# Coherent image intensity at a material edge

An image of an edge is a smooth curve, and measuring the edge position means knowing which intensity on that curve belongs to the true edge. Six problems derive that intensity. Stop at each **Predict** line and commit to an answer before reading on.

**Premises and conventions**

- The object is a straight edge at $x=0$, uniform along $y$. It is thin: the field just behind it is the incident field times a transmittance $t(x)$.
- The illumination is one monochromatic plane wave travelling along the optical axis, and the field is treated as a scalar.
- Image coordinates are referred to the object, so magnification and inversion are removed.
- A spatial component $e^{2\pi i f x}$ reaches the image multiplied by the pupil function $P(f)$. This is the cut of the two-dimensional pupil along the direction normal to the edge. $P$ is bounded, vanishes for $|f|>f_c$, and is scaled so that $P(0)=1$.
- The pupil is symmetric under inversion through the axis, so $P(-f)=P(f)$. Problem 5 drops this premise.
- The region $x>0$ is the reference, with $t=1$. The region $x<0$ has intensity ratio $T$ and phase difference $\phi$ relative to it, so $t=a$ with $a=\sqrt{T}\,e^{i\phi}$.
- Relative intensity means intensity divided by that of a uniform object with $t=1$. Such an object has image amplitude $P(0)=1$.

## Problem 1: Split the edge

Write $t(x)$ as a constant plus an odd function of $x$, and express the odd function through sine waves.

**Predict:** which constant leaves an odd remainder?

### Solution

The constant must lie midway between the two levels, so that the remainder has opposite values on the two sides:

$$t(x)=\frac{1+a}{2}+\frac{1-a}{2}\,\operatorname{sgn}(x).$$

For $x>0$ the sum is $1$, and for $x<0$ it is $a$, as required.

The Dirichlet integral $\int_0^\infty \frac{\sin s}{s}\,ds=\frac{\pi}{2}$, with $s=2\pi f|x|$, gives

$$\operatorname{sgn}(x)=\frac{2}{\pi}\int_0^\infty\frac{\sin(2\pi f x)}{f}\,df .$$

The edge is therefore a uniform field plus a set of sine waves, each of which is zero at $x=0$.

## Problem 2: Send the parts through the pupil

Find the image amplitude $U(0)$ at the true edge position.

**Predict:** the pupil removes the high frequencies and so changes the shape of the edge. Does it change the amplitude at $x=0$?

### Solution

The uniform part has $f=0$ and is multiplied by $P(0)=1$. It arrives as $(1+a)/2$.

A sine wave consists of the two components $+f$ and $-f$. With $\theta=2\pi f x$, its image is

$$\frac{P(f)e^{i\theta}-P(-f)e^{-i\theta}}{2i}
=\frac{P(f)+P(-f)}{2}\sin\theta+\frac{P(f)-P(-f)}{2i}\cos\theta .$$

For a symmetric pupil the cosine term vanishes, and the sine wave arrives as $P(f)\sin\theta$. The image of $\operatorname{sgn}(x)$ is then

$$S(x)=\frac{2}{\pi}\int_0^{f_c}P(f)\,\frac{\sin(2\pi f x)}{f}\,df .$$

Every sine is zero at $x=0$, so $S(0)=0$. Since $|\sin(2\pi fx)/f|\le 2\pi|x|$ and $P$ is bounded, $S(x)$ also tends to zero as $x\to0$, and the image has no jump there. Hence

$$U(0)=\frac{1+a}{2}.$$

The amplitude at the edge is the mean of the two amplitudes, whatever the cutoff $f_c$.

The derivation used the symmetry of $P$ and the value $P(0)=1$, but it did not require $P$ to be real. A phase error $P=e^{iW(f)}$ with $W$ even and $W(0)=0$, such as the quadratic phase of a small defocus, leaves $U(0)$ unchanged.

## Problem 3: From amplitude to intensity

Find the relative intensity at the edge. Compare it with the value for spatially incoherent illumination through the same pupil.

**Predict:** for an opaque region, $T=0$, is the coherent edge intensity one half or one quarter?

### Solution

The intensity is the squared modulus of the amplitude:

$$I(0)=\frac{(1+a)(1+a^*)}{4}=\frac{1+|a|^2+2\operatorname{Re}a}{4}.$$

With $|a|^2=T$ and $\operatorname{Re}a=\sqrt{T}\cos\phi$,

$$\boxed{I(0)=\frac{1+T+2\sqrt{T}\cos\phi}{4}}$$

For $T=0$ the value is $1/4$: the amplitude is halved first and squared afterwards.

Under incoherent illumination the intensities of the object points add. The symmetric pupil gives a point image whose intensity is symmetric under inversion. Half of the total weight therefore comes from each side of the edge, and

$$I_{\rm inc}(0)=\frac{1+T}{2}.$$

The difference between the two results is

$$I_{\rm inc}(0)-I(0)=\frac{1+T-2\sqrt{T}\cos\phi}{4}=\frac{|1-a|^2}{4}\ge 0 .$$

Three coherent cases show the role of phase:

- Equal intensities in antiphase, $T=1$ and $\phi=\pi$, give $I(0)=0$: a dark line between two bright regions.
- No edge, $T=1$ and $\phi=0$, gives $I(0)=1$.
- A model mask layer with $T=$ 0.06 and $\phi=\pi$ gives $I(0)=$ 0.143. The threshold $1/4$ of an opaque edge would misplace this one.

## Problem 4: The profile around the edge

Let the pupil be clear and free of aberration: $P=1$ for $|f|<f_c$, with $f_c=\mathrm{NA}/\lambda$. Here $\mathrm{NA}$ is the object-side numerical aperture and $\lambda$ the vacuum wavelength. Find the intensity profile and its slope at the edge.

**Predict:** does the slope at $x=0$ depend on $\phi$?

### Solution

Define the scaled position and the sine integral

$$v=\frac{2\pi\,\mathrm{NA}\,x}{\lambda},\qquad \operatorname{Si}(v)=\int_0^v\frac{\sin s}{s}\,ds .$$

With $P=1$, the integral of Problem 2 becomes $S=\frac{2}{\pi}\operatorname{Si}(v)$, so

$$U=\frac{1+a}{2}+\frac{1-a}{\pi}\operatorname{Si}(v).$$

The cross term in $|U|^2$ contains $\operatorname{Re}[(1+a^*)(1-a)]=1-T$, because $a^*-a$ is imaginary. Therefore

$$I=I(0)+\frac{1-T}{\pi}\operatorname{Si}(v)+\frac{1+T-2\sqrt{T}\cos\phi}{\pi^2}\operatorname{Si}^2(v).$$

Check the ends. Far into the reference region $\operatorname{Si}\to\pi/2$ and $I\to1$. Far into the other region $\operatorname{Si}\to-\pi/2$ and $I\to T$.

Near the edge $\operatorname{Si}(v)\approx v$, and the quadratic term has zero slope at $v=0$. Hence

$$\left.\frac{dI}{dx}\right|_{0}=(1-T)\,\frac{2\,\mathrm{NA}}{\lambda}.$$

The phase difference has dropped out: it changes the level at the edge but not the slope there. For $T=1$ the slope is zero.

## Problem 5: Break the symmetry

Give the pupil an odd phase error, $P=e^{iW}$ with $W=w\,(f/f_c)^3$ for $|f|<f_c$. Find the new amplitude at $x=0$.

**Predict:** which term of Problem 2 comes back?

### Solution

The cosine term returns. Since $W(-f)=-W(f)$, its coefficient is

$$\frac{e^{iW}-e^{-iW}}{2i}=\sin W .$$

At $x=0$ the cosine equals 1, so the image of $\operatorname{sgn}(x)$ no longer vanishes there. With $u=f/f_c$ and the substitution $s=wu^3$, for which $du/u=ds/(3s)$,

$$S(0)=\frac{2}{\pi}\int_0^1\frac{\sin(wu^3)}{u}\,du=\frac{2}{3\pi}\operatorname{Si}(w).$$

The edge amplitude becomes

$$U(0)=\frac{1+a}{2}+\frac{1-a}{3\pi}\operatorname{Si}(w).$$

For $w=0$ this returns the mean amplitude. For $w\neq0$ the edge carries a different level, which shows what the symmetry premise was doing.

## Problem 6: An opaque chromium edge on fused silica

A chromium film covers the region $x<0$ of a fused silica plate, which is viewed in transmission. Treat the film as a thin opaque screen, $T=0$. The bare silica at $x>0$ is the reference region. The wavelength is 365 nm and the numerical aperture is 0.5; the pupil is clear and free of aberration.

1. Which relative intensity marks the true edge, and does it occur anywhere else on the profile?
2. Where does the half-intensity level fall?
3. How far does the measured edge move if the correct threshold is set too high by 0.01?
4. What is the intensity at the true edge if the pupil has the cubic phase error of Problem 5, with an assumed $w=$ 0.3 rad?

**Predict:** will a half-intensity threshold make the chromium appear to end too early, or to extend too far?

### Solution

**1. The edge level.** With $T=0$ the phase drops out, and

$$I(0)=\frac14,\qquad I(x)=\left[\frac12+\frac{\operatorname{Si}(v)}{\pi}\right]^2 .$$

The level $1/4$ requires $\operatorname{Si}(v)=0$ or $\operatorname{Si}(v)=-\pi$. Successive half-periods of $\sin s/s$ contribute areas of alternating sign and decreasing size. For $v>0$ this gives $0<\operatorname{Si}(v)\le\operatorname{Si}(\pi)=$ 1.85, which is less than $\pi$. As $\operatorname{Si}$ is odd, the value $-\pi$ is never reached, and $\operatorname{Si}(v)=0$ holds at $v=0$ alone. The level $1/4$ thus marks one point of the profile, the true edge.

**2. The half-intensity level.** Setting $I=1/2$ with positive amplitude gives

$$\operatorname{Si}(v)=\pi\left(\frac{1}{\sqrt2}-\frac12\right).$$

The numerical root is $v=$ 0.667. Converting with $x=\lambda v/(2\pi\,\mathrm{NA})$ gives $x=$ 77.5 nm.

This position is positive, so it lies over bare silica. A half-intensity threshold makes the chromium appear to extend too far by that distance.

Where does the image of the chromium edge cross the levels $1/4$ and $1/2$? The relative intensity is plotted against position for $T=0$ and a clear, aberration-free pupil, with a wavelength of 365 nm and a numerical aperture of 0.5. The curve passes through $1/4$ at the true edge and reaches $1/2$ only at $x=$ 77.5 nm, over the bare silica.

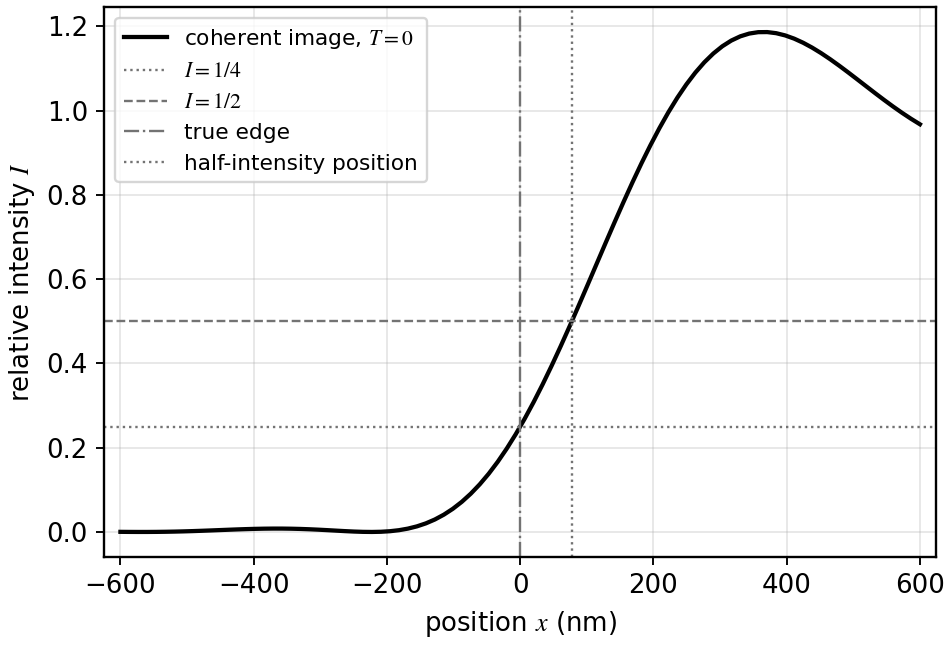

**3. The threshold error.** For $T=0$ the slope at the edge is $2\,\mathrm{NA}/\lambda$. A small threshold error $\delta I$ therefore moves the measured edge by

$$\delta x\approx\frac{\lambda\,\delta I}{2\,\mathrm{NA}},$$

which is 3.65 nm towards the silica. Solving the full profile for the raised threshold gives 3.61 nm.

**4. The asymmetric pupil.** Putting $a=0$ into the result of Problem 5 gives

$$I(0)=\left[\frac12+\frac{\operatorname{Si}(w)}{3\pi}\right]^2,$$

which equals 0.283 for the assumed phase error. With the symmetric pupil, the opaque chromium edge lies where the relative intensity is $1/4$.